# Schlapp expressions for a $^3\Sigma$ state

## The Hamiltonian and the claim

**Lecturer:** Take one vibrational level of a diatomic molecule in a $^3\Sigma$ state, such as PH in $X\,^3\Sigma^-$. The electron spin is $S=1$, and the electronic orbital angular momentum has projection $\Lambda=0$ on the unit vector $\mathbf n$ along the bond. Let $\mathbf N$ be the rotational angular momentum and $\mathbf J=\mathbf N+\mathbf S$ the total. Angular momenta are in units of $\hbar$, energies are wavenumbers, and nuclear spins and external fields are left out. Our premise is the effective Hamiltonian

$$H=B\mathbf N^2+\tfrac23\lambda\,[3(\mathbf n\cdot\mathbf S)^2-\mathbf S^2]+\gamma\,\mathbf N\cdot\mathbf S, \tag{1}$$

with rotational constant $B$, spin–spin constant $\lambda$ and spin–rotation constant $\gamma$.

**Student:** I know the eigenvalues of each of the three terms. Why can't I add them?

**Lecturer:** The second term depends on the direction $\mathbf n$ and does not commute with $\mathbf N^2$, so $N$ becomes a label that we shall have to define. All three terms are scalars under a joint rotation of nuclei and spin. Therefore $J$ and its space-fixed projection $M$ are good quantum numbers, and the energy is independent of $M$.

I move the zero of energy by writing $F=E-\tfrac23\lambda+\gamma$ for an eigenvalue $E$ of (1). Since $\mathbf S^2=2$, the term values $F$ are the eigenvalues of

$$H'=B\mathbf N^2+\gamma(\mathbf N\cdot\mathbf S+1)+2\lambda[(\mathbf n\cdot\mathbf S)^2-1]. \tag{2}$$

Throughout I abbreviate

$$Q=J(J+1),\qquad k=2J+1,\qquad b=B-\tfrac12\gamma,$$

and take $B>0$ and $b>0$. The levels with $J=N+1$, $N$ and $N-1$ are called $F_1$, $F_2$ and $F_3$. Schlapp's expressions are

$$F_2=BN(N+1), \tag{3a}$$

$$F_1^{\rm Sch}=BN(N+1)+(2N+3)B-\lambda-\sqrt{(2N+3)^2B^2+\lambda^2-2\lambda B}+\gamma(N+1), \tag{3b}$$

$$F_3^{\rm Sch}=BN(N+1)-(2N-1)B-\lambda+\sqrt{(2N-1)^2B^2+\lambda^2-2\lambda B}-\gamma N, \tag{3c}$$

with $N\ge0$ in (3b) and $N\ge1$ in the other two. For $N=1$, (3c) requires $\lambda\le B$, as we shall see. We shall find the eigenvalues of (2) twice, and then isolate the approximation that turns them into (3b) and (3c).

**Student:** Something is already odd. For $\lambda=0$ and $N=0$, (3b) gives $\gamma$, but a molecule that does not rotate has no spin–rotation energy.

**Lecturer:** That $\gamma$ is the shift of the zero. Undo it with $E=F+\tfrac23\lambda-\gamma$ and you get $E=0$.

## First derivation: ladder operators in the molecular frame

**Lecturer:** Choose axes $x,y,z$ that move with the molecule, with $z$ along $\mathbf n$. The spin–spin term is then diagonal in $S_z$, and the work lies in the rotational term.

**Student:** A linear molecule has two orientation angles. Nothing in it fixes $x$ and $y$.

**Lecturer:** We introduce a third Euler angle $\chi$ to fix them, and let $\mathbf N$ generate rotations of the whole frame. Its component $N_z$ generates changes of $\chi$. Physical states do not depend on $\chi$, so they satisfy $N_z=0$, which means $J_z=S_z$. If $\Omega$ and $\Sigma$ denote the eigenvalues of $J_z$ and $S_z$, we keep the states with $\Omega=\Sigma$. For given $M$ and $J\ge1$ there are three, which I write $|\Omega\rangle$ with $\Omega=1,0,-1$. This is the basis of Hund's case (a).

Now eliminate $\mathbf N=\mathbf J-\mathbf S$:

$$\mathbf N^2=Q+2-2\,\mathbf J\cdot\mathbf S,\qquad \mathbf N\cdot\mathbf S+1=\mathbf J\cdot\mathbf S-1.$$

Both contain the combination $1-\mathbf J\cdot\mathbf S$, with coefficients $2B$ and $-\gamma$ in (2). Hence

$$H'=BQ+2b\,(1-\mathbf J\cdot\mathbf S)+2\lambda(S_z^2-1), \tag{4}$$

where

$$\mathbf J\cdot\mathbf S=J_zS_z+\tfrac12(J_+S_-+J_-S_+),$$

with $J_\pm=J_x\pm iJ_y$ and $S_\pm=S_x\pm iS_y$.

**Student:** Then you have a problem. $J_+S_-$ raises $\Omega$ and lowers $\Sigma$, which destroys your condition $\Omega=\Sigma$.

**Lecturer:** In this frame $J_+$ lowers $\Omega$. The components are $J_x=\mathbf e_x\cdot\mathbf J$ and so on, and the unit vectors are themselves turned by $\mathbf J$. The commutator $[J_x,J_y]$ therefore has three contributions. The commutator of the space-fixed components of $\mathbf J$ with each other gives $+iJ_z$. The commutators of $\mathbf J$ with $\mathbf e_x$ and with $\mathbf e_y$ each give $-iJ_z$. The sum is

$$[J_x,J_y]=-iJ_z,$$

and its cyclic partners lead to $[J_z,J_\pm]=\mp J_\pm$.

The spin commutes with the unit vectors, so its components keep the ordinary commutation rules. Each of them, such as $\mathbf e_x\cdot\mathbf S$, is also a scalar under joint rotations and commutes with $J_x$, $J_y$ and $J_z$. With phases chosen to make the ladder elements positive,

$$\langle\Omega\pm1|J_\mp|\Omega\rangle=\sqrt{Q-\Omega(\Omega\pm1)},\qquad \langle\Sigma\pm1|S_\pm|\Sigma\rangle=\sqrt{2-\Sigma(\Sigma\pm1)}. \tag{5}$$

So $J_+S_-$ lowers both projections, $J_-S_+$ raises both, and $\Omega=\Sigma$ is preserved.

**Student:** Then the diagonal elements of $\mathbf J\cdot\mathbf S$ are $\Omega^2$, and between $\Omega=0$ and $\Omega=\pm1$ I get $\tfrac12\sqrt Q\sqrt2$.

**Lecturer:** Insert those in (4). In the order $\Omega=1,0,-1$,

$$H'=BQ+\begin{pmatrix}0&-b\sqrt{2Q}&0\\-b\sqrt{2Q}&2b-2\lambda&-b\sqrt{2Q}\\0&-b\sqrt{2Q}&0\end{pmatrix}. \tag{6}$$

The matrix is unchanged when $\Omega=1$ and $\Omega=-1$ are exchanged, so form

$$|s\rangle=\frac{|1\rangle+|{-1}\rangle}{\sqrt2},\qquad |a\rangle=\frac{|1\rangle-|{-1}\rangle}{\sqrt2}.$$

In $|a\rangle$ the two couplings to $|0\rangle$ cancel, and it is an eigenstate with $F=BQ$. It has $\mathbf J\cdot\mathbf S=1$, hence $\mathbf N^2=Q$ and $N=J$. That is (3a).

In $|s\rangle$ the couplings add to $-2b\sqrt Q$. With $\eta=F-BQ$, the determinant of the block spanned by $|s\rangle$ and $|0\rangle$ vanishes when

$$\eta^2-2(b-\lambda)\eta-4b^2Q=0. \tag{7}$$

Because $1+4Q=k^2$, we have $(b-\lambda)^2+4b^2Q=k^2b^2+\lambda^2-2\lambda b$, and the roots are

$$F_\pm=BQ+b-\lambda\pm R_J(b),\qquad R_J(\beta)=\sqrt{k^2\beta^2+\lambda^2-2\lambda\beta}. \tag{8}$$

**Student:** These carry the label $J$. You said that $N$ is not conserved, so what entitles you to call one of them $F_1(N)$?

**Lecturer:** Continuity in $\lambda$. The product of the roots of (7) is $-4b^2Q$, which is negative for $J\ge1$. Thus $F_-<BQ<F_+$ for every $\lambda$, and the three levels of a given $J$ cannot cross. At $\lambda=0$, where $N$ is conserved, $R_J=kb$ and

$$F_-=BJ(J-1)+\gamma J,\qquad F_+=B(J+1)(J+2)-\gamma(J+1).$$

The coefficients of $B$ identify $N=J-1$ for the lower root and $N=J+1$ for the upper one. We keep these labels as $\lambda$ is turned on.

For the lower root put $J=N+1$, so that $Q=N(N+1)+2(N+1)$ and $k=2N+3$. For the upper root put $J=N-1$, so that $Q=N(N+1)-2N$ and $k=2N-1$. Then

$$F_1=BN(N+1)+(2N+3)B-\lambda-\tfrac12\gamma-\sqrt{(2N+3)^2b^2+\lambda^2-2\lambda b}, \tag{9a}$$

$$F_3=BN(N+1)-(2N-1)B-\lambda-\tfrac12\gamma+\sqrt{(2N-1)^2b^2+\lambda^2-2\lambda b}. \tag{9b}$$

**Student:** Your argument needed $J\ge1$. For $J=0$, equation (7) has the roots $0$ and $2(b-\lambda)$. Which one is the level?

**Lecturer:** Since $|\Omega|\le J$, the state $|s\rangle$ does not exist for $J=0$, and the root $0$ that belongs to it must be discarded. The single remaining state $|0\rangle$ has $\mathbf J\cdot\mathbf S=0$, hence $\mathbf N^2=2$ and $N=1$. Equation (4) gives its term value directly:

$$F_3(1)=2B-2\lambda-\gamma,\qquad F_2(1)-F_3(1)=2\lambda+\gamma. \tag{10}$$

So for $N=1$ the level $J=0$ lies $2\lambda+\gamma$ below the level $J=1$. In (9b) the square root for $N=1$ is $|b-\lambda|$. It reproduces (10) if $\lambda\le b$, and for larger $\lambda$ it has to be replaced by the signed quantity $b-\lambda$.

## Second derivation: vector fields on a sphere

**Student:** All of that rests on a reversed commutator and on an angle that the molecule does not have. I want a derivation that uses neither.

**Lecturer:** Then stay in the laboratory frame. The three states of a spin 1 can be represented as the Cartesian components of a complex vector, with spin matrices $(S_j)_{lm}=-i\epsilon_{jlm}$, where $\epsilon_{jlm}$ is the Levi-Civita symbol. The wavefunction is then a vector field $\boldsymbol\psi(\mathbf n)$ on the sphere of bond directions. The operator $\mathbf N=-i\,\mathbf r\times\nabla$ acts on each component separately, and $\mathbf J$ rotates argument and components together.

In this representation $(\mathbf n\cdot\mathbf S)\boldsymbol\psi=i\,\mathbf n\times\boldsymbol\psi$. Applying it twice,

$$(\mathbf n\cdot\mathbf S)^2\boldsymbol\psi=-\mathbf n\times(\mathbf n\times\boldsymbol\psi)=\boldsymbol\psi-\mathbf n(\mathbf n\cdot\boldsymbol\psi).$$

The eigenvalue problem of (2) becomes

$$H_0\boldsymbol\psi-2\lambda\,\mathbf n(\mathbf n\cdot\boldsymbol\psi)=F\boldsymbol\psi,\qquad H_0=B\mathbf N^2+\gamma(\mathbf N\cdot\mathbf S+1). \tag{11}$$

The spin–spin term is now $-2\lambda$ times the projector onto the radial part of the field.

**Student:** You still need the eigenfunctions of $H_0$ with definite $J$. Won't that bring in Clebsch–Gordan coefficients, with their own sign conventions?

**Lecturer:** We can construct the functions by differentiation. Let $Y$ be the spherical harmonic $Y_{JM}(\mathbf n)$, and split the gradient as $\nabla=\mathbf n\,\partial_r+r^{-1}\nabla_s$, where $\nabla_s$ is tangent to the sphere. Both $r^JY$ and $r^{-J-1}Y$ solve Laplace's equation for $r>0$. Take their gradients at $r=1$, and add a third field:

$$\mathbf u=J\,Y\mathbf n+\nabla_sY,\qquad \mathbf v=-(J+1)\,Y\mathbf n+\nabla_sY,\qquad \mathbf w=\mathbf n\times\nabla_sY. \tag{12}$$

A Cartesian derivative of a harmonic function is harmonic, with its degree lowered by one. A homogeneous harmonic function of degree $N$ or $-N-1$ restricts to a spherical harmonic of rank $N$. The components of $\mathbf u$ come from degree $J-1$, so they have $N=J-1$. Those of $\mathbf v$ come from degree $-J-2$, so they have $N=J+1$. Finally $\mathbf w=i\mathbf NY$, and $\mathbf N$ commutes with $\mathbf N^2$, so $\mathbf w$ has $N=J$.

**Student:** That settles $N$. But the $J$ in (12) is just the index of a scalar function. Why is it the total angular momentum of the field?

**Lecturer:** Taking a gradient and forming a cross product with $\mathbf n$ both commute with rotations. Rotating one of these fields therefore gives the field built from the rotated $Y$. Each family transforms as the $Y_{JM}$ do, and so has total angular momentum $J$ and projection $M$.

The set is also complete. By the addition theorem for angular momenta, a given $J\ge1$ and $M$ arises once from each of $N=J-1$, $J$ and $J+1$. Our three fields are nonzero for $J\ge1$, and they are orthogonal because their $N$ differ. Apart from normalisation they are the basis of Hund's case (b).

Because $\nabla_sY$ is tangential, (12) gives at once

$$\mathbf n\cdot\mathbf u=JY,\qquad \mathbf n\cdot\mathbf v=-(J+1)Y,\qquad \mathbf n\cdot\mathbf w=0,\qquad Y\mathbf n=\frac{\mathbf u-\mathbf v}{k}. \tag{13}$$

Squaring $\mathbf J=\mathbf N+\mathbf S$ gives $\mathbf N\cdot\mathbf S+1=\tfrac12[Q-N(N+1)]$, which equals $J$ for $\mathbf u$, zero for $\mathbf w$ and $-(J+1)$ for $\mathbf v$. The eigenvalue of $H_0$ is thus $BQ$ for $\mathbf w$, and for $\mathbf u$ and $\mathbf v$ it is, respectively,

$$\begin{aligned}T_u&=BJ(J-1)+\gamma J=BQ-2Jb,\\T_v&=B(J+1)(J+2)-\gamma(J+1)=BQ+2(J+1)b.\end{aligned} \tag{14}$$

**Student:** Then $\mathbf w$ is finished. It has no radial part, so the projector annihilates it and $F=BQ$ with $N=J$. That is (3a) again. But $\mathbf u$ and $\mathbf v$ are not normalised, so you cannot write down a Hermitian matrix yet.

**Lecturer:** Comparing coefficients needs no normalisation. Put $\boldsymbol\psi=c_u\mathbf u+c_v\mathbf v$. By (13) its radial component is $fY$, with

$$f=Jc_u-(J+1)c_v,$$

and the projector turns $\boldsymbol\psi$ into $f(\mathbf u-\mathbf v)/k$. The coefficients of $\mathbf u$ and $\mathbf v$ in (11) give

$$(T_u-F)\,c_u=\frac{2\lambda f}{k},\qquad (T_v-F)\,c_v=-\frac{2\lambda f}{k}. \tag{15}$$

Solve these for $c_u$ and $c_v$, insert them in the definition of $f$, and cancel $f$:

$$1=\frac{2\lambda}{k}\left[\frac{J}{T_u-F}+\frac{J+1}{T_v-F}\right]. \tag{16}$$

**Student:** You have divided by three things that might vanish.

**Lecturer:** Take $\lambda\ne0$ and $J\ge1$. If $f$ were zero, both coefficients of a nonzero field would be nonzero, and (15) would force $F=T_u=T_v$. That is impossible, since $T_v-T_u=2kb>0$. So $f\ne0$, and then (15) shows that neither denominator vanishes. For $\lambda=0$ the levels are $T_u$ and $T_v$ themselves.

Now clear the denominators, using $T_u-F=-(\eta+2Jb)$ and $T_v-F=2(J+1)b-\eta$:

$$(\eta+2Jb)\,[\eta-2(J+1)b]=\frac{2\lambda}{k}\left[2Qb-J\eta-2Qb-(J+1)\eta\right].$$

The left side is $\eta^2-2b\eta-4b^2Q$ and the right side is $-2\lambda\eta$. This is (7), with the roots (8). As $\lambda\to0$ the lower root tends to $T_u$, which has $N=J-1$, and the upper one to $T_v$, which has $N=J+1$. Substituting $J=N+1$ and $J=N-1$ gives (9a) and (9b).

**Student:** And must a root be discarded at $J=0$ here too?

**Lecturer:** No spurious root arises. For $J=0$ the function $Y$ is constant, so $\mathbf u$ and $\mathbf w$ vanish. What remains is $\mathbf v=-Y\mathbf n$, a radial field with $N=1$, on which the projector acts as the identity. Hence $F=T_v-2\lambda=2B-\gamma-2\lambda$, which is (10).

## From the eigenvalues to Schlapp's form

**Student:** The two routes agree with each other, but not with your claim. Equations (9) have $b$ under the root, whereas (3b) and (3c) have $B$ there and a term linear in $\gamma$ outside.

**Lecturer:** Schlapp's form follows from the replacement

$$R_J(b)\;\to\;R_J(B)-\tfrac12k\gamma. \tag{17}$$

In (9a) the terms in $\gamma$ outside the root then add to $-\tfrac12\gamma+\tfrac12(2N+3)\gamma=\gamma(N+1)$. In (9b) they add to $-\tfrac12\gamma-\tfrac12(2N-1)\gamma=-\gamma N$. These are (3b) and (3c).

**Student:** That is not even the first-order Taylor expansion in $\gamma$, unless the slope of $R_J$ happens to be $k$. What does it cost?

**Lecturer:** We can calculate that. For $J\ge1$, complete the square and define an angle $\theta(\beta)$:

$$R_J^2=\left(k\beta-\frac\lambda k\right)^2+\frac{4\lambda^2Q}{k^2},\qquad \cos2\theta=\frac{k\beta-\lambda/k}{R_J},\qquad \sin2\theta=\frac{2\lambda\sqrt Q}{kR_J}.$$

The slope is $dR_J/d\beta=k\cos2\theta=k-2k\sin^2\theta$. Integrate it from $b$ to $B$, an interval of signed length $\gamma/2$. The amount dropped in (17) is

$$\delta_J=R_J(b)-R_J(B)+\tfrac12k\gamma=2k\int_b^B\sin^2\theta\,d\beta, \tag{18}$$

and therefore

$$F_1-F_1^{\rm Sch}=-\delta_{N+1},\qquad F_3-F_3^{\rm Sch}=+\delta_{N-1}.$$

This vanishes if $\gamma=0$, and also if $\lambda=0$, since then $\sin\theta=0$. For $|\lambda|\ll B$ and $|\gamma|\ll B$ we have $\theta\approx\lambda\sqrt Q/(k^2B)$, so the leading term is

$$\delta_J\approx\frac{\gamma\lambda^2}{B^2}\,\frac{J(J+1)}{(2J+1)^3}. \tag{19}$$

For $J=0$, (3c) reads $B-\lambda+|B-\lambda|-\gamma$. It coincides with (10) when $\lambda\le B$; otherwise its root must be replaced by $B-\lambda$.

**Student:** Is $\theta$ more than a device for doing the integral?

**Lecturer:** It measures how far $N$ fails to be conserved. Let $p$ be the weight of $N=J+1$ in the normalised lower state. The Hellmann–Feynman theorem, applied to this level at fixed $B$ and $\lambda$, gives

$$\frac{\partial F_-}{\partial\gamma}=\langle\mathbf N\cdot\mathbf S+1\rangle=J(1-p)-(J+1)p=J-kp.$$

Differentiating (8) instead gives $-\tfrac12+\tfrac12k\cos2\theta=J-k\sin^2\theta$. Hence $p=\sin^2\theta(b)$. Schlapp's form keeps the mixing of $N=J-1$ with $N=J+1$ in the rotational and spin–spin energies, but assigns the spin–rotation energy of the unmixed state.

## A model of PH

**Student:** I would like to see that difference next to the splittings themselves.

**Lecturer:** For a model of PH in $X\,^3\Sigma^-$, assume the round parameters $B=$ 8.5 cm⁻¹, $\lambda=$ 2 cm⁻¹ and $\gamma=$ −0.08 cm⁻¹. The numbers that follow belong to this model. Here $\lambda$ is smaller than both $b$ and $B$, so the positive roots serve for $N=1$ too. Equations (3) and (9) give, in cm⁻¹:

| $N$ | $F_1$ | $F_2$ | $F_3$ | $F_1-F_1^{\rm Sch}$ | $F_3-F_3^{\rm Sch}$ |
|---|---|---|---|---|---|
| 0 | -1.4845 | none | none | 3.4 × 10⁻⁴ | none |
| 1 | 15.1946 | 17.0000 | 13.0800 | 2.2 × 10⁻⁴ | 0 |
| 2 | 49.0128 | 51.0000 | 48.5645 | 1.6 × 10⁻⁴ | −3.4 × 10⁻⁴ |
| 3 | 99.8765 | 102.0000 | 99.8854 | 1.2 × 10⁻⁴ | −2.2 × 10⁻⁴ |

For $N=1$, the level $J=0$ lies $2\lambda+\gamma=$ 3.92 cm⁻¹ below $J=1$. The levels $F_1(0)$ and $F_3(2)$ form the mixed pair with $J=1$, so their differences from Schlapp's form are equal and opposite. Their mixing weight is $p=$ 0.0014. Equation (18) gives $\delta_1=$ −3.43 × 10⁻⁴ cm⁻¹, and its leading term (19) gives −3.28 × 10⁻⁴ cm⁻¹.

The replacement (17) costs more as $\lambda$ grows, as the plot of $|\delta_J|$ from (18) and of its leading term (19) shows for $J=1$ and $J=3$, with $B=$ 8.5 cm⁻¹ and $\gamma=$ −0.08 cm⁻¹ held fixed. For $\lambda\ll B$ the error grows as $\lambda^2$, and at the model's $\lambda=$ 2 cm⁻¹ it is still far below $|\gamma|$. Once $\lambda$ reaches several times $B$, the error is comparable to $|\gamma|$ itself, and the exact curves bend away below the leading term.

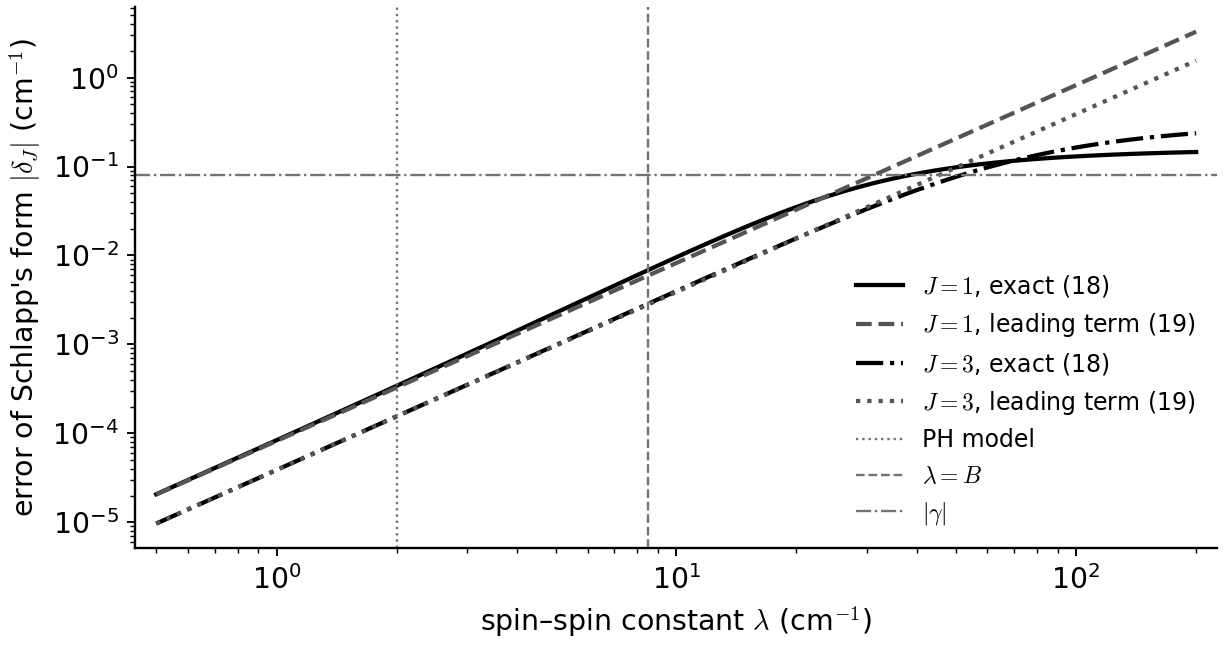

## What each route assumes

**Student:** The first route used case (a) and the second case (b). Doesn't one assume that $|\lambda|$ is large compared with $B$, and the other that it is small?

**Lecturer:** Neither does. Each basis spans all states of a given $J$ and $M$, and neither calculation expanded in $\lambda$. The choice decides which part of the Hamiltonian starts out diagonal: the spin–spin term in the first route, the rotational and spin–rotation terms in the second.

The first route assumes a molecular frame with a redundant angle, together with the constraint $N_z=0$, which is where $\Lambda=0$ enters. It needs the reversed commutation rules and the ladder elements (5). Its phase convention has no effect on the energies: reversing the sign of $|{-1}\rangle$ exchanges the roles of $|s\rangle$ and $|a\rangle$ but is a unitary transformation. The value $S=1$ enters through $\mathbf S^2=2$ and the three values of $\Sigma$. The label $N$ is attached afterwards, by continuity.

**Student:** And what does the second route pay for doing without the frame?

**Lecturer:** It assumes that the rotational wavefunctions are ordinary functions on the sphere, which is its form of $\Lambda=0$. It uses $S=1$ from the start, because both the vector representation and the projector in (11) are properties of spin 1. Its mathematical inputs are the harmonic functions and the addition theorem. It needs no ladder elements and no phase convention, and its basis carries $N$ from the beginning.

**Student:** Then their agreement proves the formulas for the molecule?

**Lecturer:** It checks the algebra from (2) to (3a), (7) and (10). Both routes rest on the premise (1). That premise is one isolated vibrational level with $S=1$ and $\Lambda=0$, constants $B$, $\lambda$ and $\gamma$ that do not depend on the rotational state, no nuclear spin and no external field. The reflection symmetry of the electronic state entered neither route, so the energies hold for $^3\Sigma^+$ as well as $^3\Sigma^-$. The condition $b>0$ fixes which root is $F_1$ and which is $F_3$.

Under these premises, (3a), (9) and (10) are the eigenvalues of (2), with the stated sign of the root at $J=0$. Schlapp's expressions (3b) and (3c) need the further step (17), and for $J\ge1$ they hold to within the $|\delta_J|$ given by (18).